# Purge time of a pod with reversible wall adsorption

## Statement

A well-mixed pod of gas volume $V$ and inner wall area $A$ is purged with clean gas at volume flow $Q$. A trace species is present in the gas at concentration $C$ and on the wall at areal density $\Gamma$. If the wall follows the linear isotherm $\Gamma = KC$ at every moment, the start included, then

$$C(t)=C_0\,e^{-t/\tau},\qquad \tau=\frac{V+KA}{Q}.$$

The time needed to lower the concentration from $C_0$ to $C_1<C_0$ is

$$t_p=\frac{V+KA}{Q}\,\ln\frac{C_0}{C_1}.$$

Compared with a pod whose walls do not adsorb, for which $\tau_0=V/Q$, the purge time is longer by the factor

$$\frac{\tau}{\tau_0}=1+\beta,\qquad \beta=\frac{KA}{V}.$$

If the exchange with the wall has a finite desorption rate constant $k_d$, the concentration is a sum of two decaying exponentials. The longer of their two time constants, $T_s$, satisfies

$$\tau<T_s<\tau+\frac1{k_d},$$

so it tends to $\tau$ when $k_d\to\infty$ at fixed $K$.

## Premises and conventions

1. **Units.** $C$ counts molecules per gas volume and $\Gamma$ counts adsorbed molecules per wall area. Hence $K=\Gamma/C$ is a length and $KA$ is a volume.
2. **Mixing.** $C$ is uniform in the pod, and the gas that leaves has this same concentration.
3. **Flow.** The volume $V$, the temperature and the pressure are constant. The flow $Q$ is expressed at pod temperature and pressure and is the same at inlet and outlet. The trace species does not alter it.
4. **Clean purge.** The entering gas contains none of the species.
5. **Wall.** Adsorption is reversible and linear, with one constant $K>0$ for the whole area $A$. The species does not react, does not enter the bulk of the wall, and has no other source or sink.
6. **Fast exchange.** $\Gamma(t)=KC(t)$ for all $t\ge 0$. This premise is replaced by a rate law in the section on finite exchange rate.

## Proof for fast exchange

**Step 1: the inventory.** By premises 2 and 5, the species is either in the gas or on the wall. The number of molecules in the pod is therefore

$$N=VC+A\Gamma .$$

**Step 2: the balance.** Nothing enters, by premise 4. In a time $dt$ the outlet carries away a gas volume $Q\,dt$ with concentration $C$, hence $QC\,dt$ molecules. Transfer between gas and wall leaves $N$ unchanged. Thus

$$\frac{dN}{dt}=V\frac{dC}{dt}+A\frac{d\Gamma}{dt}=-QC. \tag{1}$$

**Step 3: elimination of the wall density.** Since $K$ is constant, premise 6 gives $d\Gamma/dt=K\,dC/dt$. Equation (1) becomes

$$(V+KA)\frac{dC}{dt}=-QC. \tag{2}$$

The wall adds $KA$ to the volume that stores the species. It adds nothing to the right-hand side, because the outlet removes gas and not adsorbed molecules.

**Step 4: integration.** For $C>0$, separate the variables and integrate from the start to time $t$:

$$\int_{C_0}^{C(t)}\frac{dC'}{C'}=-\frac{Q}{V+KA}\int_0^t dt'
\quad\Longrightarrow\quad
\ln\frac{C(t)}{C_0}=-\frac{Qt}{V+KA}.$$

Exponentiation gives the stated decay with $\tau=(V+KA)/Q$. Setting $C(t_p)=C_1$ and solving for $t_p$ gives the stated purge time. $\square$

**Check by the amount removed.** The total number of molecules carried out is

$$\int_0^\infty QC\,dt=QC_0\tau=(V+KA)C_0=VC_0+A\Gamma_0 ,$$

which is the initial inventory of gas and wall together.

## Consequences

**Purge gas consumed.** The gas volume passed through the pod is

$$Qt_p=(V+KA)\ln\frac{C_0}{C_1}.$$

It does not depend on $Q$. Within the premises, a higher flow shortens the purge but does not save gas.

**Stopping too early.** Suppose the purge is planned with $\tau_0$ in place of $\tau$ for a reduction ratio $r=C_0/C_1$. It then stops at $t_n=\tau_0\ln r$, when the concentration is

$$C(t_n)=C_0\exp\left(-\frac{\tau_0}{\tau}\ln r\right)=C_0\,r^{-1/(1+\beta)}. \tag{3}$$

Because $\beta>0$, this is above the target $C_0/r$.

**Several wall materials.** If area $A_i$ has constant $K_i$, the inventory is $N=(V+\sum_iK_iA_i)C$. Steps 2 to 4 then hold with $KA$ replaced by $\sum_iK_iA_i$.

**Species in the purge gas.** If the inlet concentration is a constant $C_{in}$ instead of zero, the balance gains the term $QC_{in}$:

$$(V+KA)\frac{dC}{dt}=Q(C_{in}-C).$$

The difference $C-C_{in}$ obeys equation (2), so

$$C(t)=C_{in}+(C_0-C_{in})e^{-t/\tau}.$$

The time constant is unchanged. For $C_0>C_{in}$, a target $C_1$ is reached in finite time if $C_{in}<C_1<C_0$.

## Finite exchange rate

### The rate equations

Replace premise 6 by a linear rate law with adsorption coefficient $k_a$ (a velocity) and desorption rate constant $k_d$ (an inverse time):

$$\frac{d\Gamma}{dt}=k_aC-k_d\Gamma .$$

At equilibrium the right-hand side vanishes, so $\Gamma=(k_a/k_d)C$ and $K=k_a/k_d$. Define $g=\Gamma/K$, the gas concentration with which the wall would be in equilibrium. Dividing the rate law by $K$ gives

$$\frac{dg}{dt}=k_d(C-g).$$

Equation (1) did not use premise 6 and remains true. Divide it by $V$ and insert $A\,d\Gamma/dt=KA\,dg/dt$:

$$\frac{dC}{dt}=-\frac{C}{\tau_0}-\beta k_d(C-g).$$

The pod starts in equilibrium, $C(0)=g(0)=C_0$.

### The two time constants

Insert $C=ue^{-\lambda t}$ and $g=we^{-\lambda t}$. The two equations become

$$\left(\frac1{\tau_0}+\beta k_d-\lambda\right)u-\beta k_dw=0,\qquad -k_du+(k_d-\lambda)w=0.$$

A nonzero solution requires a vanishing determinant:

$$\left(\frac1{\tau_0}+\beta k_d-\lambda\right)(k_d-\lambda)-\beta k_d^2=0.$$

On expansion the terms $\beta k_d^2$ cancel, which leaves

$$\lambda^2-\left[\frac1{\tau_0}+(1+\beta)k_d\right]\lambda+\frac{k_d}{\tau_0}=0.$$

Put $\lambda=1/T$, multiply by $T^2\tau_0/k_d$, and use $\tau=(1+\beta)\tau_0$:

$$p(T)=T^2-\left(\tau+\frac1{k_d}\right)T+\frac{\tau_0}{k_d}=0. \tag{4}$$

Three values of this polynomial locate its roots:

$$p(\tau_0)=-\beta\tau_0^2,\qquad p(\tau)=-\frac{\beta\tau_0}{k_d},\qquad p\left(\frac1{k_d}\right)=-\frac{\beta\tau_0}{k_d}.$$

All three are negative. A parabola that opens upward is negative only between two distinct real roots $T_f<T_s$, so $\tau_0$, $\tau$ and $1/k_d$ all lie between them. The coefficients in (4) give

$$T_f+T_s=\tau+\frac1{k_d},\qquad T_fT_s=\frac{\tau_0}{k_d}. \tag{5}$$

Both the sum and the product are positive, so both roots are positive. From $T_f>0$ and the sum in (5) follows $T_s<\tau+1/k_d$. Together with $T_s>\tau$ this proves the bounds in the statement.

The inequality $T_s>1/k_d$ adds a limit on what flow can achieve: at fixed $k_d$, no increase of $Q$ brings the longer time constant below the desorption time.

### The leading correction

Let $k_d\to\infty$ at fixed $K$. The bounds force $T_s\to\tau$. The product in (5) then gives

$$k_dT_f=\frac{\tau_0}{T_s}\to\frac{\tau_0}{\tau}=\frac1{1+\beta},$$

and the sum in (5) gives

$$k_d(T_s-\tau)=1-k_dT_f\to\frac{\beta}{1+\beta}.$$

To first order in $1/k_d$, the longer time constant exceeds $\tau$ by the desorption time multiplied by $\beta/(1+\beta)=KA/(V+KA)$. This factor is the fraction of the initial inventory held on the wall.

### The amplitudes

The two rates are distinct, so the solution with $C(0)=C_0$ has the form

$$\frac{C(t)}{C_0}=a\,e^{-t/T_s}+(1-a)\,e^{-t/T_f}. \tag{6}$$

To find $a$, integrate equation (1) from zero to infinity. Both $C$ and $\Gamma$ decay to zero, so

$$Q\int_0^\infty C\,dt=VC_0+AKC_0,\qquad\text{hence}\qquad \int_0^\infty\frac{C}{C_0}\,dt=\tau .$$

The area under the normalised decay curve is thus $\tau$ for every $k_d>0$. Integration of (6) gives the same area as $aT_s+(1-a)T_f$. Equating the two,

$$a=\frac{\tau-T_f}{T_s-T_f}.$$

Since $T_f<\tau<T_s$, both $a$ and $1-a$ are positive.

In the limit $k_d\to\infty$, $T_s\to\tau$ and $T_f\to0$, so $a\to1$. Equation (6) then becomes $C=C_0e^{-t/\tau}$, the result for fast exchange.

### A bound on the purge time

Because $T_f<T_s$, replacing $T_f$ by $T_s$ in (6) cannot lower the right-hand side. Hence $C(t)\le C_0e^{-t/T_s}$. The time at which the gas reaches $C_1$ therefore obeys

$$t_1\le T_s\ln\frac{C_0}{C_1}<\left(\tau+\frac1{k_d}\right)\ln\frac{C_0}{C_1}. \tag{7}$$

This bound concerns the gas concentration during the purge, with the wall initially in equilibrium with the gas.

## Numerical illustration: ammonia in a purged mask pod

Consider a model mask pod with gas volume $V=$ 8000 cm³, wall area $A=$ 0.4 m² and clean purge flow $Q=$ 100 cm³/s. The ammonia mole fraction is to fall from 20 to 0.5 parts in $10^9$. At constant temperature and pressure the mole fraction is proportional to $C$, so $r=C_0/C_1=$ 40. The adsorption constant is an assumed parameter, $K=$ 5 cm, and the results below belong to this model pod.

**Fast exchange.** The wall term is $KA=$ 20000 cm³, so $\beta=$ 2.50. The time constants are

- without adsorption: $\tau_0=$ 80 s;
- with adsorption: $\tau=$ 280 s.

The required purge time is

$$t_p=\tau\ln r .$$

This gives $t_p=$ 1033 s. A plan based on $\tau_0$ would stop after 295 s. By equation (3), the ammonia mole fraction would then still be 6.97 parts in $10^9$, above the target.

The ammonia mole fraction is plotted against purge time without adsorption and with fast exchange at $K=$ 5 cm, both for $V=$ 8000 cm³, $A=$ 0.4 m² and $Q=$ 100 cm³/s. At $t_n$ the curve without adsorption has reached the target, while the curve with adsorption is still well above it and meets it only at $t_p$.

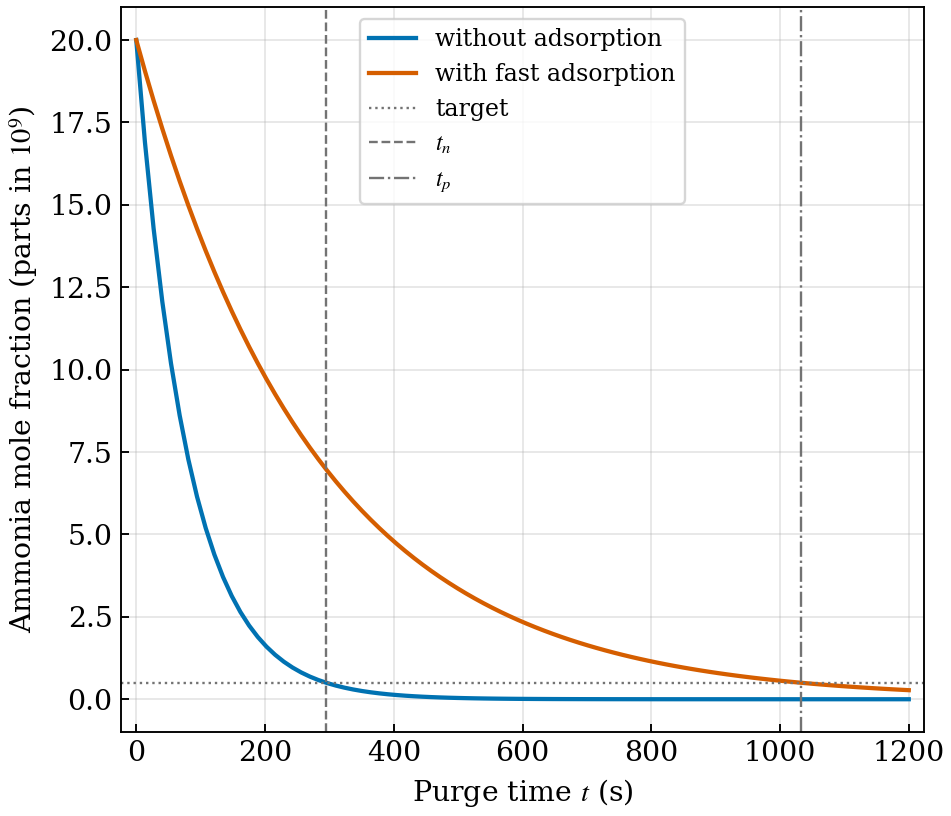

**Finite exchange rate.** Take an assumed desorption rate constant $k_d=$ 0.2 s⁻¹ with the same $K$. Equation (4) gives $T_s=$ 283.6 s and $T_f=$ 1.41 s, and the slow amplitude is $a=$ 0.987. Solving (6) for the target gives $t_1=$ 1042 s, which is longer than $t_p$ and below the bound of 1051 s from (7).

For this model pod, the purge time with fast reversible adsorption is **1033 s**, which is 3.50 times the time calculated without the wall.